Appendix. Elastic repulsion of two isotropic adsorbates: a three-force model

Premises

The substrate is a homogeneous, isotropic, linearly elastic half-space with Young's modulus E and Poisson ratio ν, where 0 ≤ ν < 1/2. Each adsorbate exerts fixed forces that lie in the surface plane and sum to zero. All vectors below are two-dimensional. By Cerruti's solution, a tangential point force f displaces the surface at relative position r by the in-plane vector G(r)f, with

Gᵢⱼ(r) = [(1 + ν)/(πE)] [(1 − ν)δᵢⱼ/r + ν xᵢxⱼ/r³].  (1)

Here x₁ and x₂ are the components of r. Normal displacements do no work against these forces.

At equilibrium, the strain energy plus the potential energy of the forces is −(1/2)Σ f·u, where u is the displacement at the point on which f acts. The self terms do not depend on the separation of the adsorbates and are dropped. The two cross terms are equal because G is symmetric and even in r. The interaction energy is therefore

U = −Σ f⁽²⁾·u⁽¹⁾,  (2)

with the forces of adsorbate 2 and the displacement caused by adsorbate 1.

General statement

Forces f at positions s relative to the adsorbate have the dipole tensor Σ fᵢsⱼ. An isotropic dipole has Σ fᵢsⱼ = Aδᵢⱼ, with A > 0 for outward forces. For a point dipole the displacement is uᵢ = −A Σⱼ ∂Gᵢⱼ/∂xⱼ. The term xᵢxⱼ/r³ has zero divergence in the plane, so

uᵢ⁽¹⁾ = (1 − ν²)A₁xᵢ/(πEr³).

For a second point dipole at distance R, Eq. (2) becomes −A₂∇·u⁽¹⁾. Since Σᵢ ∂(xᵢ/r³)/∂xᵢ = −1/r³, the energy is

U₀ = (1 − ν²)A₁A₂/(πER³).  (3)

Like signs repel: an adsorbate that pushes outward reduces the surface area elements around it, and a second one must push outward against this contraction.

The smallest model

Two balanced forces give a dipole tensor of rank one at most, which cannot be isotropic and nonzero. Three forces suffice. Place the adsorbate at the centre of an equilateral triangle of side d, and let it apply the force Feₖ at each corner (d/√3)eₖ, where

e₁ = (0, 1),  e₂ = (−√3/2, −1/2),  e₃ = (√3/2, −1/2).

These vectors sum to zero, and the sum of their outer products is 3/2 times the unit tensor. Hence

A = (√3/2)Fd.  (4)

Take two such triangles of equal orientation, with force strengths F₁ and F₂, and shift the second by R > d along the first coordinate axis. On an fcc (111) surface this represents two adatoms in threefold hollows of the same kind along a close-packed row. The vector from corner k of the first triangle to corner l of the second is

r = (R, 0) + (d/√3)(eₗ − eₖ).

Define t = d/R, p = √(1 + t + t²) and m = √(1 − t + t²). The nine pairs fall into six classes:

Pairs (k, l) | Length of r | eₖ·eₗ | (eₖ·r)(eₗ·r)
(1, 1) | R | 1 | 0
(2, 2), (3, 3) | R | 1 | 3R²/4
(2, 3) | R + d | −1/2 | −3(R + d)²/4
(3, 2) | R − d | −1/2 | −3(R − d)²/4
(1, 3), (2, 1) | Rp | −1/2 | −3d(R + d)/4
(3, 1), (1, 2) | Rm | −1/2 | 3d(R − d)/4

Inserting them into Eqs. (1) and (2) gives the closed form

U = [(1 + ν)F₁F₂/(πER)] [(1 − ν)S + νT],  (5)

S = 1/(1 − t²) + 1/p + 1/m − 3,

T = (3/2)[t²/(1 − t²) + t(1 + t)/p³ − t(1 − t)/m³].

Comparison with the general statement

Reversing the sign of t interchanges p and m, so S and T are even in t. Their expansions are

S = (3/4)t² + (27/64)t⁴ + O(t⁶),  T = (117/16)t⁴ + O(t⁶).

The absence of a t² term in T corresponds to the vanishing divergence of xᵢxⱼ/r³. By Eq. (4), (3/4)F₁F₂d² = A₁A₂, and so

U/U₀ = 1 + κt² + O(t⁴),  κ = 9/16 + 39ν/[4(1 − ν)].  (6)

In the limit d → 0 at fixed A₁ and A₂, the nine terms reproduce Eq. (3) exactly, in sign, power and prefactor. Since κ > 0, the leading effect of finite size in this geometry strengthens the repulsion of like adsorbates.

Numbers for a model of Al(111)

The compiled room-temperature elastic constants of aluminium, listed by Blaschke, are C₁₁ = 106.75 GPa, C₁₂ = 60.41 GPa and C₄₄ = 28.34 GPa. The model replaces the cubic crystal by an isotropic solid with the Voigt-averaged bulk and shear moduli

B = (C₁₁ + 2C₁₂)/3 = 75.9 GPa,

μ = (C₁₁ − C₁₂ + 3C₄₄)/5 = 26.3 GPa.

Then E = 9Bμ/(3B + μ) = 70.7 GPa and ν = (3B − 2μ)/[2(3B + μ)] = 0.345, which gives κ = 5.69.

Assume a spacing d = 0.3 nm and equal forces F₁ = F₂ = 5 eV/nm, so that A₁ = A₂ = 1.30 eV. The energies below rest on these assumed parameters and belong to the model.

R/d | U₀ (meV) | U (meV) | U/U₀ | 1 + κt²
2 | 4.97 | 12.2 | 2.448 | 2.423
3 | 1.47 | 2.40 | 1.632 | 1.632
5 | 0.318 | 0.390 | 1.227 | 1.228
10 | 0.0397 | 0.0420 | 1.057 | 1.057
20 | 0.00497 | 0.00504 | 1.014 | 1.014

At each listed distance U is positive and exceeds U₀, by more than a factor of two at R = 2d. The ratio U/U₀ depends on ν and R/d alone, so it is independent of the assumed force. With R treated as continuous, Eq. (5) exceeds the point-dipole law by one tenth at R = 7.54d.

The energy ratio U/U₀ from Eq. (5) is plotted against R/d for ν = 0.345, together with the expansion 1 + κt² of Eq. (6). Both curves fall toward the point-dipole value of 1 as the adsorbates separate. The expansion follows the full result closely down to about R = 2d and underestimates the repulsion at shorter distances.

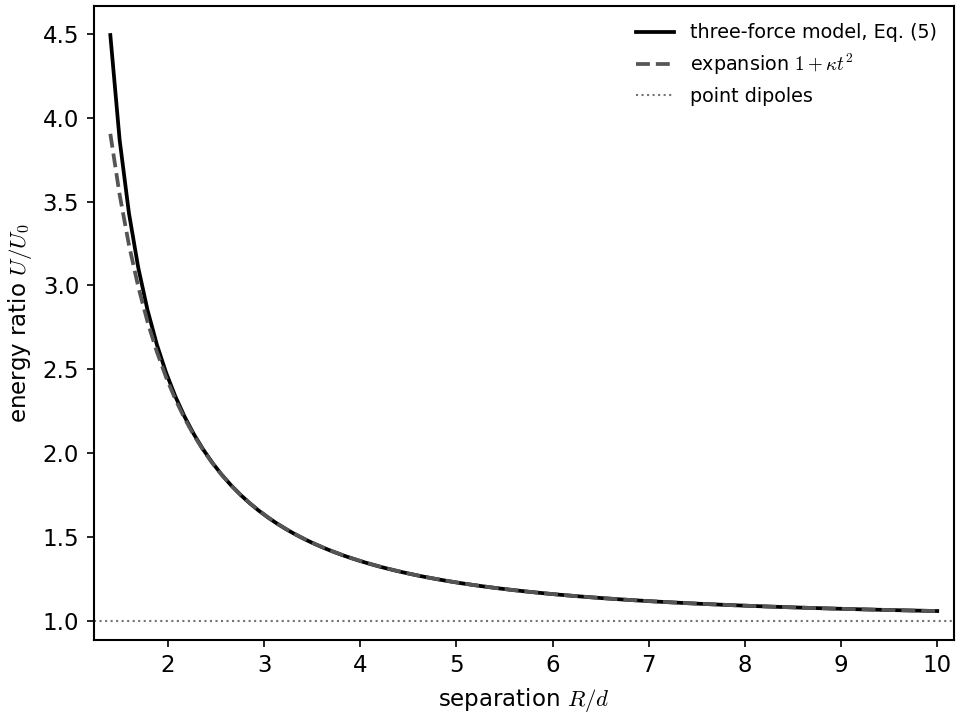

